Dear colleague,

When Al and Ga enter a reactor as chlorides and part of the metal leaves with the exhaust, the composition of the AlGaAs film follows from three numbers: the Al fraction of the metal feed, the fraction of the metal that is deposited, and a distribution factor between film and gas. Below I derive the relation twice, first from a minimum of the Gibbs energy and then from deposition rates in a stirred reactor. The assumptions of each route follow, and after them the formulas for choosing a feed and for propagating errors.

\section*{Conventions and result}

The film is Al$_x$Ga$_{1-x}$As, so $x$ is the Al fraction on the metal sites. All other fractions also count metal atoms and leave out arsenic, chlorine, hydrogen and carrier gas:
\begin{itemize}
\item $f$ is the Al fraction of the metal feed, with $0<f<1$;
\item $q$ is the deposited fraction of all metal fed, Al and Ga together, with $0<q<1$;
\item $y$ is the Al fraction of the metal remaining in the gas.
\end{itemize}
The deposit comprises all solid formed in the reactor, including any on the walls, and has one composition $x$. The distribution factor is
\begin{equation}
D=\frac{x/(1-x)}{y/(1-y)},\qquad D>0 .
\label{D}
\end{equation}
A value $D>1$ means that the film is richer in Al than the gas beside it. For constant $D$ the film composition is the root between 0 and 1 of
\begin{equation}
P(x)=q(D-1)x^2-\left[1+(D-1)(f+q)\right]x+Df=0 .
\label{P}
\end{equation}

There is one such root. At the ends of the interval,
\begin{equation}
P(0)=Df>0,\qquad P(1)=-(1-f)<0 ,
\end{equation}
and a polynomial of degree two or less with opposite signs at two points has one zero between them. With $B=1+(D-1)(f+q)$ this zero is
\begin{equation}
x=\frac{2Df}{B+\sqrt{B^2-4q(D-1)Df}} .
\label{root}
\end{equation}
To see that the sign of the square root is right, take the three cases in turn. For $D>1$ the parabola opens upwards and both roots are positive. Since $P(1)<0$, the smaller root is the one wanted, and the plus sign in the denominator gives it. For $D<1$ the roots have opposite signs. The square root then exceeds $|B|$, and equation (\ref{root}) gives the positive root. For $D=1$ it gives $x=f$, with no division by zero.

\section*{First derivation: minimum of the Gibbs energy}

Take a closed lot of gas and film at fixed temperature $T$ and pressure $p$, and count amounts per metal atom fed. The film holds $qx$ units of AlAs and $q(1-x)$ units of GaAs. What remains in the gas is
\begin{equation}
a=f-qx \quad\mbox{of Al},\qquad b=1-f-q(1-x)\quad\mbox{of Ga},
\label{ab}
\end{equation}
so that $a+b=1-q$. Let each metal be carried by one chloride, AlCl$_n$ and GaCl$_n$, with the same $n$. At fixed $q$ the film composition changes through the exchange
\begin{equation}
\mathrm{AlCl}_n+\mathrm{GaAs}\;\rightleftharpoons\;\mathrm{AlAs}+\mathrm{GaCl}_n .
\label{exchange}
\end{equation}
This reaction leaves the total amount of gas unchanged, along with the amounts of HCl, H$_2$ and arsenic species. In an ideal gas their contributions to the Gibbs energy are therefore constant during the exchange.

Write $\mu^\circ$ for the standard chemical potential per formula unit and define
\begin{equation}
\Delta=\mu^\circ_{\rm AlAs}-\mu^\circ_{\rm GaAs}-\mu^\circ_{{\rm AlCl}_n}+\mu^\circ_{{\rm GaCl}_n} .
\end{equation}
The standard terms then contribute $qx\Delta$ plus a constant. An ideal film contributes $k_BT\,q[x\ln x+(1-x)\ln(1-x)]$. The partial pressures of the two chlorides are proportional to $a$ and $b$ with a common factor, since the total amount of gas is fixed. Their logarithms contribute $k_BT(a\ln a+b\ln b)$ plus a multiple of $a+b$, which is constant. The part of the Gibbs energy that depends on $x$, divided by $k_BT$, is thus
\begin{equation}
g(x)=q\left[x\ln x+(1-x)\ln(1-x)\right]+a\ln a+b\ln b+\frac{qx\Delta}{k_BT} .
\label{g}
\end{equation}

Differentiate with $da/dx=-q$ and $db/dx=q$. The constants from differentiating $z\ln z$ cancel in pairs, leaving
\begin{equation}
g'(x)=q\left[\ln\frac{x}{1-x}-\ln\frac{a}{b}+\frac{\Delta}{k_BT}\right],
\label{g1}
\end{equation}
\begin{equation}
g''(x)=\frac{q}{x(1-x)}+q^2\left(\frac1a+\frac1b\right)>0 .
\label{g2}
\end{equation}
The admissible range is the interval in which $x$, $1-x$, $a$ and $b$ are all positive. At its lower end $x$ or $b$ goes to zero and $g'\to-\infty$. At its upper end $1-x$ or $a$ goes to zero and $g'\to+\infty$. Since $g'$ also rises steadily, it vanishes at one interior point, and this point is the minimum.

At the minimum, equation (\ref{g1}) gives
\begin{equation}
\frac{x}{1-x}=D\,\frac{a}{b},\qquad D=\exp\left(-\frac{\Delta}{k_BT}\right).
\label{eq}
\end{equation}
Because $a/b=y/(1-y)$, this $D$ is the distribution factor of equation (\ref{D}), and it is constant at fixed temperature. Clear the fractions and insert equation (\ref{ab}):
\begin{equation}
D(1-x)(f-qx)-x(1-f-q+qx)=0 .
\end{equation}
The two products are
\begin{equation}
D\left[f-(f+q)x+qx^2\right]\quad\mbox{and}\quad (1-f-q)x+qx^2 .
\end{equation}
In their difference, $x^2$ has the coefficient $q(D-1)$, $x$ has the coefficient $-[1+(D-1)(f+q)]$, and the constant is $Df$. This is equation (\ref{P}). The minimum lies between 0 and 1, where $P$ has one root, so the two coincide.

\section*{Second derivation: rates in a stirred reactor}

Now drop equilibrium. A reactor with well-mixed gas runs in steady state. Metal enters at the total rate $J$, and gas leaves at the volume flow $Q$, measured at reactor temperature and pressure. Let $c_A$ and $c_B$ be the concentrations of Al and Ga in this gas, and $S$ the deposition area. The metals deposit irreversibly at the rates $Sk_Ac_A$ and $Sk_Bc_B$. Their balances are
\begin{equation}
fJ=(Q+Sk_A)c_A,\qquad (1-f)J=(Q+Sk_B)c_B .
\end{equation}

Define $D=k_A/k_B$ and the dimensionless deposition strength $u=Sk_B/Q$. The deposited fractions of the Al and of the Ga fed are then
\begin{equation}
\alpha=\frac{Du}{1+Du},\qquad \beta=\frac{u}{1+u} .
\label{yields}
\end{equation}
The film receives the two metals in the ratio $k_Ac_A/(k_Bc_B)$, so $x/(1-x)=D\,y/(1-y)$. The ratio of rate constants thus takes the place of the distribution factor in equation (\ref{D}).

The total yield fixes $u$ through
\begin{equation}
q=f\,\frac{Du}{1+Du}+(1-f)\frac{u}{1+u} .
\label{qu}
\end{equation}
The right side rises steadily from 0 to 1 as $u$ runs from zero to infinity, so each $q$ between 0 and 1 belongs to one $u$. Multiplying by both denominators gives a quadratic for $u$:
\begin{equation}
D(1-q)u^2+Cu-q=0,\qquad C=1-q+f(D-1)-qD .
\label{u}
\end{equation}

The film composition is the deposited Al divided by all deposited metal:
\begin{equation}
x=\frac{f\alpha}{q}=\frac{fDu}{q(1+Du)},\qquad\mbox{hence}\qquad u=\frac{qx}{D(f-qx)} .
\label{ux}
\end{equation}
The denominator is positive because $qx=f\alpha<f$. Insert this $u$ into equation (\ref{u}) and multiply by $D(f-qx)^2/q$:
\begin{equation}
q(1-q)x^2+Cx(f-qx)-D(f-qx)^2=0 .
\label{mid}
\end{equation}
Collect powers of $x$. The coefficient of $x^2$ is
\begin{equation}
q(1-q)-qC-Dq^2=-fq(D-1),
\end{equation}
that of $x$ is
\begin{equation}
fC+2Dfq=f\left[1+(D-1)(f+q)\right],
\end{equation}
and the constant is $-Df^2$. The left side of equation (\ref{mid}) is therefore $-fP(x)$. Since $f>0$, equation (\ref{P}) follows. Equation (\ref{qu}) gives $0<f\alpha<q$, so $x$ lies between 0 and 1 and is the root selected before.

\section*{What each route assumes}

Both routes assume that metal is conserved between feed, deposit and exhaust, that the gas composition $y$ is uniform, and that $D$ does not change with composition. They justify the constant $D$ differently.

\textbf{The Gibbs route} assumes exchange equilibrium between the whole deposit and the gas, an ideal gas, an ideal film, and equal chlorine numbers in the two metal chlorides. It needs no equilibrium for the total yield: $q$ is a given number, whatever sets it. Two of its premises can be relaxed by a change of $D$.

If the film has activity coefficients $\gamma_A$ for AlAs and $\gamma_B$ for GaAs, equality of the chemical potentials across reaction (\ref{exchange}) gives
\begin{equation}
D=\exp\left(-\frac{\Delta}{k_BT}\right)\frac{\gamma_B}{\gamma_A} .
\end{equation}
Where $\gamma_B/\gamma_A$ varies with $x$, equation (\ref{P}) still holds at the solution with $D=D(x)$, but it is then an implicit equation, and the proof of a single root no longer applies.

If the gas carries AlCl$_n$ and GaCl$_m$ with $n\neq m$, the exchange also involves HCl and H$_2$:
\begin{equation}
\mathrm{AlCl}_n+\mathrm{GaAs}+\frac{n-m}{2}\mathrm{H}_2\;\rightleftharpoons\;\mathrm{AlAs}+\mathrm{GaCl}_m+(n-m)\mathrm{HCl} .
\end{equation}
With $K$ its equilibrium constant, pressures in units of the standard pressure and an ideal film, the law of mass action gives
\begin{equation}
D=K\left(\frac{p_{\rm H_2}^{1/2}}{p_{\rm HCl}}\right)^{n-m} .
\end{equation}
In that case $D$ is constant as long as this pressure ratio is held constant.

\textbf{The rate route} assumes steady state, a stirred gas, and irreversible deposition of first order in each metal. It needs neither an ideal film nor exchange equilibrium. A factor common to both rates, such as one set by the arsenic pressure or by free surface sites, changes $u$ and cancels from $D$.

The two routes give the same relation between $x$, $f$, $q$ and $D$. A fit of equation (\ref{P}) to compositions at one temperature therefore cannot tell an exchange constant from a ratio of rate constants.

The uniform gas matters. Suppose instead that gas moves down a tube without mixing along its path, and each portion deposits with the local value of $D$. The metal amounts $a$ and $b$ left in the gas then obey
\begin{equation}
\frac{da}{db}=D\,\frac{a}{b},\qquad\mbox{so}\qquad \frac{a}{f}=\left(\frac{b}{1-f}\right)^{D} .
\label{tube}
\end{equation}
With $v=b/(1-f)$, the total yield and the mean composition of the whole deposit are
\begin{equation}
1-q=fv^D+(1-f)v,\qquad \bar x=\frac{f(1-v^D)}{q} .
\end{equation}
This is a different relation from equation (\ref{P}). It also describes a closed lot in which the growing surface exchanges with the gas while buried layers do not.

\section*{A model run}

Take a feed with $f=0.3$ and an assumed distribution factor $D=5$. This $D$ belongs to a model alloy and is not a measured value for AlGaAs. If it is read as an exchange constant at 1000 K, equation (\ref{eq}) gives $\Delta=-139$ meV per metal atom. Equations (\ref{root}) and (\ref{ab}) then give:

\begin{center}
\begin{tabular}{ccccc}
$q$ & $x$ & $y$ & Al yield $\alpha$ & Ga yield $\beta$\\
\hline
0.05 & 0.661 & 0.281 & 0.110 & 0.024\\
0.4 & 0.500 & 0.167 & 0.667 & 0.286\\
0.7 & 0.382 & 0.110 & 0.890 & 0.618\\
0.95 & 0.311 & 0.083 & 0.986 & 0.934
\end{tabular}
\end{center}

The film is richest in Al at low yield and approaches the feed composition at high yield. Both limits follow from equation (\ref{root}). For $q\to0$ the gas keeps the feed composition, and
\begin{equation}
x\to\frac{Df}{1+(D-1)f} ,
\end{equation}
which is 0.682 here. For $q\to1$ the polynomial factorises:
\begin{equation}
P(x)\to(x-f)\left[(D-1)x-D\right] .
\end{equation}
The second factor has no zero between 0 and 1, so $x\to f$. To first order in the lost fraction $1-q$,
\begin{equation}
x-f\simeq(1-q)\,\frac{(D-1)f(1-f)}{f+D(1-f)} .
\label{near}
\end{equation}
This follows from the balance $x-f=(1-q)(x-y)$, with $x=f$ and the corresponding $y=f/[f+D(1-f)]$ inserted on the right.

At $q=0.4$ the unmixed tube of equation (\ref{tube}) gives a mean Al fraction of 0.568, against 0.500 for the stirred gas, with the same feed, total yield and $D$.

Replacing the stirred gas by the unmixed tube changes the dependence of the film composition on yield, plotted here as $x$ and $\bar x$ against $q$ for fixed $f=0.3$ and $D=5$. The two curves start close together at low yield and both approach the feed composition as $q\to1$. In between, the tube gives the deposit richer in Al.

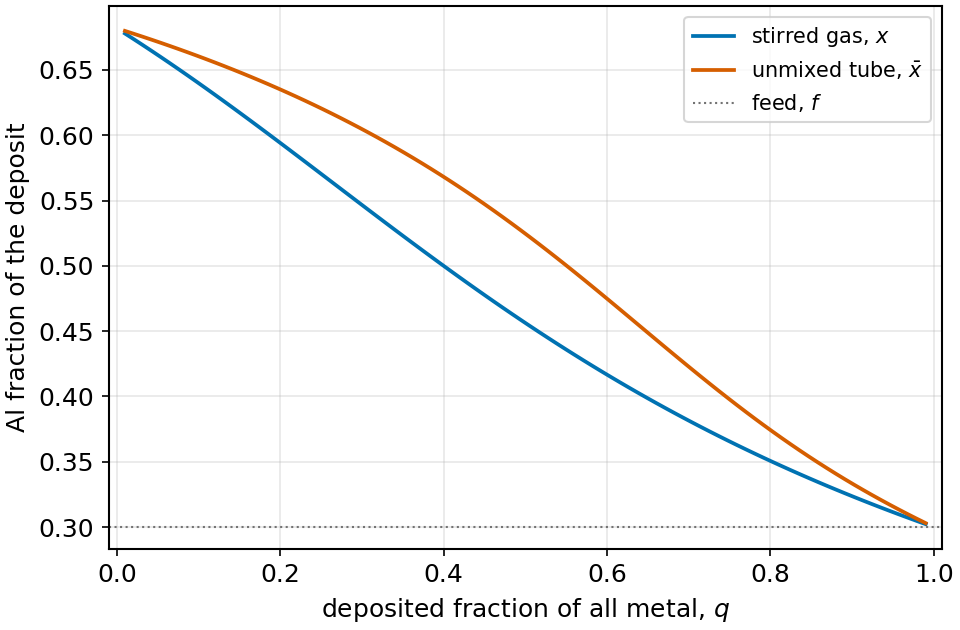

\section*{Choosing the feed and reading the errors}

Equation (\ref{P}) is linear in $f$. For a target composition $x$ at known yield, the feed must be
\begin{equation}
f=\frac{x\left[1+(D-1)q(1-x)\right]}{x+D(1-x)} .
\label{feed}
\end{equation}
In the model run, a film with $x=0.3$ at $q=0.4$ calls for $f=0.167$. In the other direction, one film of measured composition gives the distribution factor:
\begin{equation}
D=\frac{x\left[1-f-q(1-x)\right]}{(1-x)(f-qx)} .
\end{equation}

For small errors, take the logarithm of equation (\ref{eq}) and differentiate it with $a=(1-q)y$ and $b=(1-q)(1-y)$. Define
\begin{equation}
w=\frac{1}{(1-q)y(1-y)},\qquad \Lambda=\left[\frac{1}{x(1-x)}+qw\right]^{-1} .
\end{equation}
The three sensitivities, each with the other two inputs held fixed, are
\begin{equation}
\frac{\partial x}{\partial\ln D}=\Lambda,\qquad
\frac{\partial x}{\partial f}=\Lambda w,\qquad
\frac{\partial x}{\partial q}=-\Lambda w\,(x-y) .
\label{sens}
\end{equation}
For $D>1$ the film is richer in Al than the gas, $x>y$, and a rise in yield lowers $x$. For $D<1$ it raises $x$.

At $q=0.4$ the model run has $\partial x/\partial\ln D=0.114$, $\partial x/\partial f=1.36$ and $\partial x/\partial q=-0.455$. A yield error of 0.02 therefore shifts the predicted Al fraction by 0.0091 in magnitude, to first order. Multiplying $D$ by 1.1 shifts it by 0.0108 according to equation (\ref{sens}), and by 0.0107 when equation (\ref{root}) is evaluated again.